## Statement and premises

I want a ceiling on the slurry film under a flat wafer that is fully hydroplaning, meaning that fluid pressure alone carries the load. The wafer may be pitched at any angle. The claim I derive is

$$h_{\min}\;\le\;C\sqrt{\frac{\mu U L}{P}},\qquad C=\max_{K>1}\sqrt{G(K)},$$

where $\mu$ is the slurry viscosity, $U$ the pad speed, $L$ the wafer length along the sliding direction, $P$ the mean pressure carried by the film, $K$ the inlet-to-outlet gap ratio and $G$ a function found below. The maximum gives $C=$ 0.4003, at $K=$ 2.189.

My premises are these.

1. The wafer is a rigid, smooth, stationary rectangle of length $L$ along $x$ and width $B$ along $y$. The pad is a rigid, smooth plane moving at uniform velocity $U>0$ in the $+x$ direction.
2. The holder fixes the pitch and supplies whatever moment that requires. There is no roll, so the gap depends on $x$ alone.
3. The slurry is a Newtonian liquid of constant density and viscosity. It fills the gap, does not slip at either surface, and the flow is steady.
4. The gap is much smaller than $L$ and $B$, its slope is small, and inertia is neglected against viscous stress. These are the conditions of lubrication theory.
5. Pressure $p$ is measured from ambient and vanishes on all four edges. $P$ is the applied normal force divided by $LB$, also relative to ambient.

I write the gap as

$$h(x)=h_0H(X),\qquad H=K-(K-1)X,\qquad X=x/L,$$

so the inlet gap is $Kh_0$ and the outlet gap is $h_0$. For $K>1$ the film converges in the direction of pad motion, and $h_{\min}=h_0$.

## From the film flow to the pressure equation

I put $z=0$ on the pad and $z=h$ on the wafer. Under premise 4 the pressure does not vary across the film, and the $x$-momentum balance is

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x}.$$

Two integrations, with $u(0)=U$ and $u(h)=0$, give

$$u=\frac{1}{2\mu}\frac{\partial p}{\partial x}\,z(z-h)+U\left(1-\frac zh\right).$$

Integrating over the gap gives the volume flux per unit width. The transverse flux follows in the same way, with no wall motion along $y$:

$$q_x=\frac{Uh}{2}-\frac{1}{2\mu}\frac{h^3}{6}\frac{\partial p}{\partial x},\qquad
q_y=-\frac{1}{2\mu}\frac{h^3}{6}\frac{\partial p}{\partial y}.$$

Volume conservation, $\partial_xq_x+\partial_yq_y=0$, then yields the Reynolds equation

$$\nabla\cdot(h^3\nabla p)=6\mu U\,\frac{dh}{dx}.\tag{1}$$

Here $\nabla$ acts in the $(x,y)$ plane.

## The wide slider

I first take a slider so wide that the pressure has no $y$-dependence, and call its pressure $p_1(x)$. I scale it as

$$p_1=\frac{\mu UL}{h_0^2}\,\Pi(X).$$

Equation (1) integrates once to

$$\frac{d\Pi}{dX}=6\left(\frac1{H^2}-\frac{H_m}{H^3}\right),$$

where the constant $H_m$ is the scaled gap at the pressure extremum. For $K\neq1$, I use $dH/dX=-(K-1)$ and integrate again:

$$\Pi=\frac{6}{K-1}\left[\frac1H-\frac{H_m}{2H^2}+c\right].$$

The pressure vanishes at $H=1$ and at $H=K$. The first condition gives $c=H_m/2-1$. Inserting this in the second gives

$$\frac{H_m}{2}\left(1-\frac1{K^2}\right)=1-\frac1K
\quad\Longrightarrow\quad
\frac{H_m}{2}=\frac{K}{K+1},\qquad c=-\frac1{K+1}.$$

With these constants the bracket becomes

$$\frac{(K+1)H-K-H^2}{(K+1)H^2}=\frac{(K-H)(H-1)}{(K+1)H^2}.$$

Since $K-H=(K-1)X$ and $H-1=(K-1)(1-X)$, I obtain

$$\Pi(X)=\frac{6(K-1)}{K+1}\,\frac{X(1-X)}{H^2}.\tag{2}$$

This form also covers $K=1$, where the source in (1) vanishes and the pressure is zero. Its sign is the sign of $K-1$, so a wide slider carries a positive load if and only if the film converges.

For $K>1$ the mean scaled pressure is

$$\begin{aligned}
G(K)&=\int_0^1\Pi\,dX\\
&=\frac{6}{(K-1)^2}\int_1^K\left[\frac1H-\frac{K}{(K+1)H^2}-\frac1{K+1}\right]dH\\
&=\frac{6}{(K-1)^2}\left[\ln K-\frac{2(K-1)}{K+1}\right].
\end{aligned}\tag{3}$$

In the last step the second and third terms of the integrand each contribute $-(K-1)/(K+1)$.

Force balance on the wide slider is therefore

$$P=\frac{\mu UL}{h_0^2}G(K),\qquad\text{or}\qquad
h_0=\sqrt{G(K)}\sqrt{\frac{\mu UL}{P}}.\tag{4}$$

At fixed load, speed, viscosity and length, the thickest film belongs to the pitch that maximises $G$.

## Maximising over the pitch

I need the global maximum, so I check the number of stationary points as well as their location. Let

$$g(K)=\ln K-\frac{2(K-1)}{K+1},\qquad
g'(K)=\frac1K-\frac4{(K+1)^2}=\frac{(K-1)^2}{K(K+1)^2}.$$

Then $G=6g/(K-1)^2$, and differentiation gives

$$G'(K)=\frac{6\,S(K)}{(K-1)^3},$$

$$S(K)=(K-1)g'-2g=\frac{(K-1)^3}{K(K+1)^2}-2\ln K+\frac{4(K-1)}{K+1}.\tag{5}$$

For $K>1$ the sign of $G'$ is the sign of $S$. To follow that sign I differentiate once more:

$$S'(K)=(K-1)g''-g'=\frac{(K-1)^2\,[1+K-2(K-1)K]}{K^2(K+1)^3}.$$

The quadratic factor has one root above 1, at $K=$ 1.781. Thus $S$ starts from $S(1)=0$, rises up to that root, and falls afterwards. As $K\to\infty$ its first term tends to 1 and its last to 4, while $-2\ln K$ tends to $-\infty$. So $S$ crosses zero exactly once for $K>1$, from positive to negative. The crossing $K_*$ is the unique global maximum of $G$ on $K>1$.

Solving $S(K_*)=0$ numerically gives $K_*=$ 2.1887.

At the crossing, (5) lets me replace the logarithm through $2g=(K_*-1)^3/[K_*(K_*+1)^2]$. Hence

$$G(K_*)=\frac{3(K_*-1)}{K_*(K_*+1)^2},\qquad C=\sqrt{G(K_*)}.\tag{6}$$

The values are $G(K_*)=$ 0.1602 and $C=$ 0.40030. If I shorten the coefficient to three decimals and still want a true upper bound, I must round up, to 0.401.

For the wide slider, (4) and (6) prove the claim, with equality at $K=K_*$.

The plot below shows the outlet gap of the wide slider against the gap ratio, in units of $\sqrt{\mu UL/P}$, with $\mu$, $U$, $L$ and $P$ held fixed. The curve rises steeply from the parallel film, touches the ceiling $C$ only at $K_*$ and then falls slowly. At $K=4$ the gap is still 88 percent of its maximum.

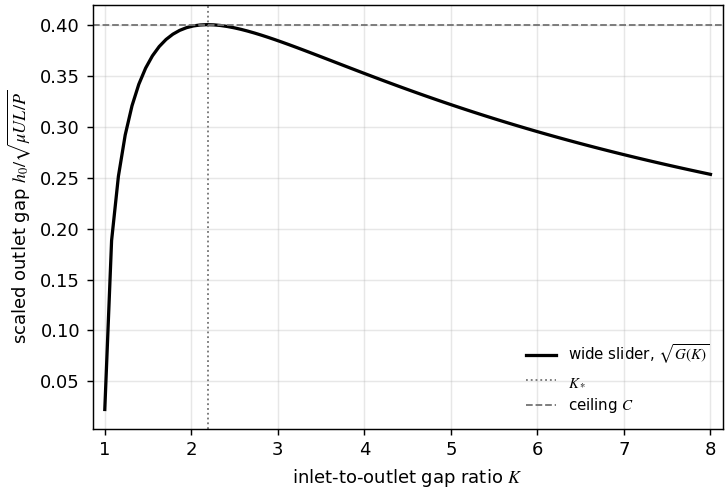

## Why the bound also covers a square coupon

A square coupon is not wide: slurry can escape through its sides. I therefore need to show that side leakage cannot raise the load.

Let $p_2(x,y)$ solve (1) on the finite rectangle, with zero pressure on all four edges. For $K>1$, define $D=p_1-p_2$ with the same gap $h(x)$ in both problems. The source terms cancel:

$$\nabla\cdot(h^3\nabla D)=0.$$

At the inlet and outlet $D=0$. On the two side edges $D=p_1\ge0$, by (2). Let $D^-=\min(D,0)$, which vanishes on the whole boundary. Multiplying the equation by $D^-$ and integrating by parts over the rectangle $A$ gives

$$\int_A h^3|\nabla D^-|^2\,dA=0.$$

Because $h>0$, $D^-$ is constant, and its boundary value makes it zero. So $D\ge0$, that is, $p_2\le p_1$ everywhere. Near the side edges, away from the corners, $p_2$ tends to zero while $p_1$ stays positive, so the mean of $p_2$ is strictly smaller. The force balance of the finite coupon then reads

$$P=\frac1{LB}\int_A p_2\,dA<\frac{\mu UL}{h_0^2}G(K)\le\frac{\mu UL}{h_0^2}C^2.$$

Solving for $h_0$ gives

$$h_{\min}<C\sqrt{\frac{\mu UL}{P}}\qquad(\text{finite width}).\tag{7}$$

The remaining pitches have $K\le1$, where $dh/dx\ge0$. Let $p_2^+=\max(p_2,0)$. Multiplying (1) by $p_2^+$ and integrating by parts gives

$$-\int_A h^3|\nabla p_2^+|^2\,dA=6\mu U\int_A\frac{dh}{dx}\,p_2^+\,dA.$$

The left side is at most zero and the right side at least zero, so both vanish. Then $p_2^+$ is constant, and its zero boundary value gives $p_2^+=0$. The film has no pressure above ambient and cannot carry $P>0$. Those pitches provide no hydroplaning state, and (7) covers every pitch that does.

## Illustration: a square die coupon on a bench-top polisher

I take a coupon with sides of 20 mm, two of them parallel to the pad motion. The pad speed is set to 0.5 m/s and the mean pressure to 20 kPa. For the slurry I use a model liquid with an assumed viscosity of 0.002 Pa s and an assumed density of 1000 kg per cubic metre.

The length scale in the bound is

$$\sqrt{\frac{\mu UL}{P}},$$

which equals 31.6 µm. Multiplying by $C$ gives a ceiling of 12.7 µm on the minimum film thickness.

A wide slider of the same length would reach this ceiling with an inlet gap of 27.7 µm, corresponding to a pitch of 0.752 mrad. I use that state to check premise 4. Inertia scales as $\rho U^2/L$ and viscous stress gradients as $\mu U/h^2$, where $\rho$ is the slurry density, so their ratio is $\rho Uh^2/(\mu L)$. With the inlet gap, the largest in the film, inserted for $h$, the ratio is 0.0096. Slope and inertia are both small there, as the premise requires.

For the square coupon the inequality is strict. In this model, whatever pitch the holder imposes, a fully hydroplaning coupon has its closest point less than 12.7 µm from the pad, where I have used the rounded-up coefficient.